\section*{Heavy-hole mass and $g$-factor in a flat quantum well}

A heavy hole confined along $z$ mixes with light-hole subbands as soon as it moves in the plane. This guide derives how that mixing changes the in-plane mass and, through the same coefficient, the Zeeman splitting. At each \textbf{Predict} line, cover what follows and write down your answer first.

\subsection*{1. Premises and conventions}

The island is flat: a layer confined by a potential $U(z)$, with a weaker lateral potential $V(x,y)$ that is the same for all valence components. The axes $x,y,z$ are the cubic axes, and the field $B$ points along $z$. Energies $W$ are hole energies, counted positive into the valence band. The matrices $J_x,J_y,J_z$ are those of angular momentum $3/2$, acting on valence-electron states $|m\rangle$ with $J_z|m\rangle=m|m\rangle$. With $e>0$,
\begin{equation}
\mathbf k=-i\nabla+\frac{e}{\hbar}\mathbf A(x,y),\qquad A_z=0,\qquad [k_x,k_y]=-\frac{ieB}{\hbar}.
\end{equation}
Since $\mathbf A$ has no $z$ component and does not depend on $z$, $k_z$ commutes with $k_x$ and $k_y$.

Write $\{A,B\}=(AB+BA)/2$ and $\mu_B=e\hbar/2m_0$, with $m_0$ the free-electron mass. The starting point is the Luttinger Hamiltonian with parameters that are constant in the layer:
\begin{align}
W={}&\frac{\hbar^2}{2m_0}\Big[\big(\gamma_1+\tfrac52\gamma_2\big)k^2-2\gamma_2\sum_i k_i^2J_i^2
-4\gamma_3\sum_{i<j}\{k_i,k_j\}\{J_i,J_j\}\Big]\nonumber\\
&+2\mu_BB\,(\kappa J_z+qJ_z^3)+\frac{\Delta_s}{2}\Big(\frac94-J_z^2\Big)+U(z)+V(x,y).
\end{align}
The term with $\Delta_s\ge0$ describes uniform biaxial strain without shear: it raises the light holes ($m=\pm\frac12$) by $\Delta_s$ and leaves the heavy holes ($m=\pm\frac32$) in place.

In-plane energies are taken to be small compared with the separations between the heavy-hole ground subband and the light-hole subbands. We keep terms up to second order in $k_x,k_y$, counting $B$ and $V$ as second order.

\subsection*{2. The uncoupled subbands}

\textbf{Predict:} which combination of $\gamma_1$ and $\gamma_2$ multiplies $k_z^2$ for a heavy hole, and which multiplies $k_\parallel^2=k_x^2+k_y^2$?

For $m=\pm\frac32$ the diagonal elements are $J_z^2=\frac94$ and $J_x^2=J_y^2=\frac34$. For $m=\pm\frac12$ they are $\frac14$ and $\frac74$. Inserting them gives
\begin{align}
W_{hh}&=\frac{\hbar^2}{2m_0}\big[(\gamma_1-2\gamma_2)k_z^2+(\gamma_1+\gamma_2)k_\parallel^2\big]+\dots\\
W_{lh}&=\frac{\hbar^2}{2m_0}\big[(\gamma_1+2\gamma_2)k_z^2+(\gamma_1-\gamma_2)k_\parallel^2\big]+\dots
\end{align}
The dots stand for the potentials, strain and Zeeman terms. At $k_x=k_y=0$, $B=0$ and $V=0$, the motion along $z$ gives subbands $|hh_n\rangle$ and $|lh_n\rangle$ with energies $E_{hh,n}$ and $E_{lh,n}$; write $E_{hh1}$ for the lowest heavy-hole energy.

\subsection*{3. The coupling that is linear in the in-plane wave vector}

Let $k_\pm=k_x\pm ik_y$ and $J_\pm=J_x\pm iJ_y$. Because $k_xJ_x+k_yJ_y=\frac12(k_-J_++k_+J_-)$, the $\gamma_3$ terms containing $k_z$ become
\begin{equation}
-\frac{\hbar^2}{2m_0}\,2\gamma_3k_z\big(k_-\{J_z,J_+\}+k_+\{J_z,J_-\}\big).
\end{equation}

\textbf{Predict:} does $|{+\frac32}\rangle$ couple to $|{+\frac12}\rangle$ through $k_-$ or through $k_+$?

The element $\langle\frac32|\{J_z,J_+\}|\frac12\rangle$ is the mean of $\frac32$ and $\frac12$ times $\sqrt3$, hence $\sqrt3$. At the other end of the ladder, $\langle-\frac32|\{J_z,J_-\}|{-\frac12}\rangle=-\sqrt3$. Therefore
\begin{align}
\langle\tfrac32|W|\tfrac12\rangle&=-\frac{\hbar^2}{2m_0}2\sqrt3\,\gamma_3k_zk_-,\\
\langle-\tfrac32|W|{-\tfrac12}\rangle&=+\frac{\hbar^2}{2m_0}2\sqrt3\,\gamma_3k_zk_+.
\end{align}
Between $m=\frac12$ and $m=-\frac12$ the mean of the two $J_z$ values is zero, so that coupling vanishes.

The remaining off-diagonal terms change $m$ by $2$ and are already quadratic in $k_x,k_y$. Combined with a linear coupling they give cubic terms, and combined with each other quartic terms. Both lie beyond our order. The diagonal in-plane terms do not act on $z$, so they do not connect different heavy-hole subbands.

\subsection*{4. Eliminating the light holes}

Second-order (L\"owdin) perturbation theory sends the hole from $hh_1$ to each $lh_n$ and back. The energy denominator is $E_{hh1}-E_{lh,n}$, which is negative when the light-hole levels lie higher.

\textbf{Predict:} for $m=+\frac32$, does the product read $k_-k_+$ or $k_+k_-$?

The return step into $|\frac32\rangle$ stands on the left and carries $k_-$; the outgoing step is its adjoint and carries $k_+$. For $m=-\frac32$ the order is reversed. The shifts are
\begin{equation}
\delta W_{+}=-\frac{\hbar^2}{2m_0}\gamma_h\,k_-k_+,\qquad
\delta W_{-}=-\frac{\hbar^2}{2m_0}\gamma_h\,k_+k_-,
\end{equation}
where the squared factor $(2\sqrt3)^2=12$ enters the coefficient
\begin{equation}
\gamma_h=12\gamma_3^2\,\frac{\hbar^2}{2m_0}\sum_n\frac{|\langle lh_n|k_z|hh_1\rangle|^2}{E_{lh,n}-E_{hh1}} .
\end{equation}

\subsection*{5. Why the order matters}

\textbf{Predict:} what is $k_-k_+-k_\parallel^2$ in a magnetic field?

Multiplying out and using the commutator,
\begin{equation}
k_\mp k_\pm=k_\parallel^2\pm i[k_x,k_y]=k_\parallel^2\pm\frac{eB}{\hbar}.
\end{equation}
Since $(\hbar^2/2m_0)(eB/\hbar)=\mu_BB$, the shifts are
\begin{equation}
\delta W_\pm=-\frac{\hbar^2}{2m_0}\gamma_hk_\parallel^2\mp\gamma_h\mu_BB .
\end{equation}
The direct Zeeman term gives $\pm(3\kappa+\frac{27}{4}q)\mu_BB$, because $J_z^3=\pm\frac{27}{8}$. Adding everything,
\begin{equation}
W_\pm=E_{hh1}+\frac{\hbar^2k_\parallel^2}{2m_0}(\gamma_1+\gamma_2-\gamma_h)+V(x,y)
\pm\Big(3\kappa+\frac{27}{4}q-\gamma_h\Big)\mu_BB .
\end{equation}
The lateral motion obeys the same operator for both signs of $m$, so every lateral level splits by the same amount. With $|g_z|\mu_BB$ defined as the size of this splitting, we read off
\begin{equation}
\boxed{\frac{m_0}{m_\parallel}=\gamma_1+\gamma_2-\gamma_h,\qquad
|g_z|=\Big|6\kappa+\frac{27}{2}q-2\gamma_h\Big|.}
\end{equation}

\subsection*{6. Hard walls}

Let the walls be infinitely high at $z=0$ and $z=L$, and let $\gamma_1>2\gamma_2>0$. Both hole types then have the envelopes $\sqrt{2/L}\,\sin(n\pi z/L)$. With $\varepsilon=\hbar^2\pi^2/(2m_0L^2)$,
\begin{equation}
E_{hh1}=\varepsilon(\gamma_1-2\gamma_2),\qquad E_{lh,n}=\varepsilon(\gamma_1+2\gamma_2)n^2+\Delta_s .
\end{equation}

\textbf{Predict:} which light-hole subbands can $k_z$ reach from $hh_1$?

Put $t=\pi z/L$. The required integral is
\begin{equation}
\int_0^\pi\sin nt\,\cos t\,dt=\frac12\int_0^\pi[\sin(n+1)t+\sin(n-1)t]\,dt=\frac{2n}{n^2-1}
\end{equation}
for even $n$, and zero for odd $n$. Hence $\langle lh_n|k_z|hh_1\rangle=-4in/[L(n^2-1)]$ for even $n$, and
\begin{equation}
\gamma_h=\frac{12\cdot16\,\gamma_3^2}{\pi^2(\gamma_1+2\gamma_2)}\,S,\qquad
S=\sum_{n=2,4,\dots}\frac{n^2}{(n^2-1)^2(n^2-r^2)},
\end{equation}
\begin{equation}
r^2=\frac{\gamma_1-2\gamma_2-\Delta_s/\varepsilon}{\gamma_1+2\gamma_2}<1 .
\end{equation}

To sum the series, split each term into partial fractions:
\begin{equation}
\frac{n^2}{(n^2-1)^2(n^2-r^2)}=\frac{1}{(1-r^2)(n^2-1)^2}-\frac{r^2}{(1-r^2)^2}\Big[\frac1{n^2-1}-\frac1{n^2-r^2}\Big].
\end{equation}
The partial-fraction expansion of the cotangent gives
\begin{equation}
\sum_{n=2,4,\dots}\frac1{n^2-a^2}=\frac1{2a^2}-\frac{\pi}{4a}\cot\frac{\pi a}{2}.
\end{equation}
At $a=1$ this equals $\frac12$. Its derivative with respect to $a^2$ at $a=1$ gives $\sum(n^2-1)^{-2}=(\pi^2-8)/16$. Collecting the pieces,
\begin{equation}
S=\frac{\pi^2}{16(1-r^2)}-\frac{\pi r\cot(\pi r/2)}{4(1-r^2)^2}.
\end{equation}
If strain makes $r^2=-s^2$ negative, the cotangent expansion still holds, and $r\cot(\pi r/2)$ becomes $s\coth(\pi s/2)$.

\textbf{Predict:} without strain, how much is lost by keeping just $n=2$?

For $\Delta_s=0$ that term gives
\begin{equation}
\gamma_h^{(2)}=\frac{256\,\gamma_3^2}{3\pi^2(3\gamma_1+10\gamma_2)} .
\end{equation}
All terms are positive, so this is a lower bound. Here $0<r^2<1$, which implies $(4-r^2)/(n^2-r^2)\le4/n^2$ for $n\ge2$. The ratio of term $n$ to term $2$ is therefore at most $9/(n^2-1)^2$, and summing these ratios yields
\begin{equation}
\gamma_h^{(2)}<\gamma_h<\frac{9(\pi^2-8)}{16}\,\gamma_h^{(2)} .
\end{equation}
The full sum exceeds its first term by less than 5.2\%.

\subsection*{7. A model InGaAs/GaAs island}

Take a flat island with hard walls and the following assumed parameters: $\gamma_1=$ 10, $\gamma_2=$ 3.5, $\gamma_3=$ 4.2, $\kappa=$ 2, $q=$ 0.04, thickness $L=$ 5 nm and strain splitting $\Delta_s=$ 80 meV. The field is 2 T.

\textbf{Predict:} will mixing make this hole heavier or lighter in the plane, and will it widen or narrow the Zeeman splitting?

The confinement unit is $\varepsilon=$ 15.0 meV. This makes $r^2=$ −0.136 negative, so the hyperbolic form applies with $s=$ 0.369. It gives $S=$ 0.113 and $\gamma_h=$ 2.28. The boxed result then yields:

\begin{center}
\begin{tabular}{lcc}
 & without mixing & with mixing\\
$m_\parallel/m_0$ & 0.0741 & 0.0892\\
$|g_z|$ & 12.5 & 7.97\\
splitting (meV) & 1.45 & 0.923
\end{tabular}
\end{center}

The hole becomes heavier because $\gamma_h$ is subtracted from the inverse mass, which stays positive. The splitting narrows because $2\gamma_h$ is subtracted from a larger positive Zeeman coefficient. The lowest light-hole subband lies 291 meV above $hh_1$, more than twenty times the splitting. The numbers describe this model island, under the additional premise that its lateral energies are also small compared with the subband separations.

The plot below shows $|g_z|$ against the strain splitting $\Delta_s$ for three thicknesses, with $\gamma_1$, $\gamma_2$, $\gamma_3$, $\kappa$ and $q$ held at the values of the model island. Without strain the curves meet, because $r^2$ then no longer depends on $L$. Strain weakens the mixing and raises $|g_z|$ towards its value without mixing, and it does so most strongly in the thickest layer, where $\varepsilon$ is smallest.

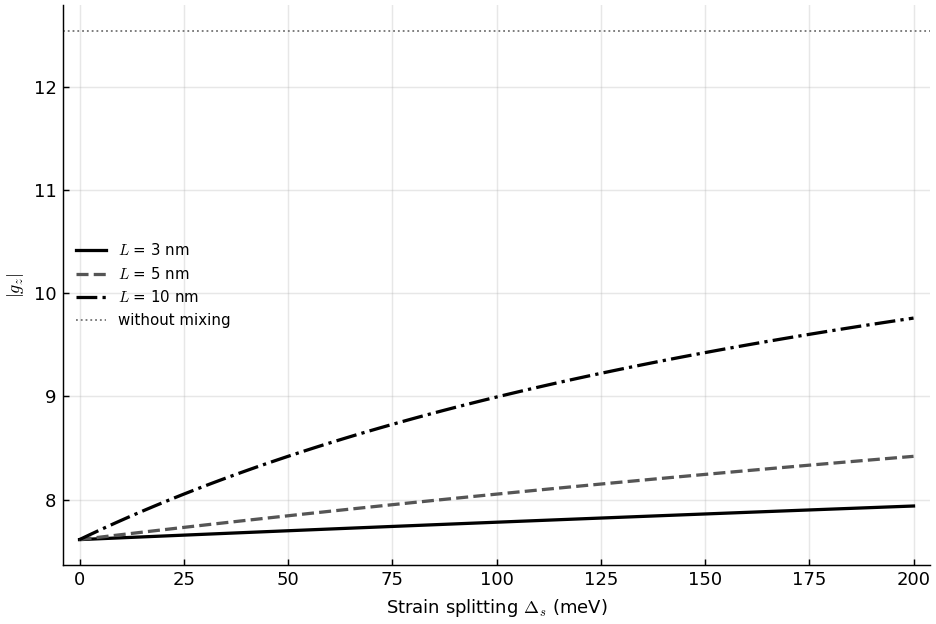

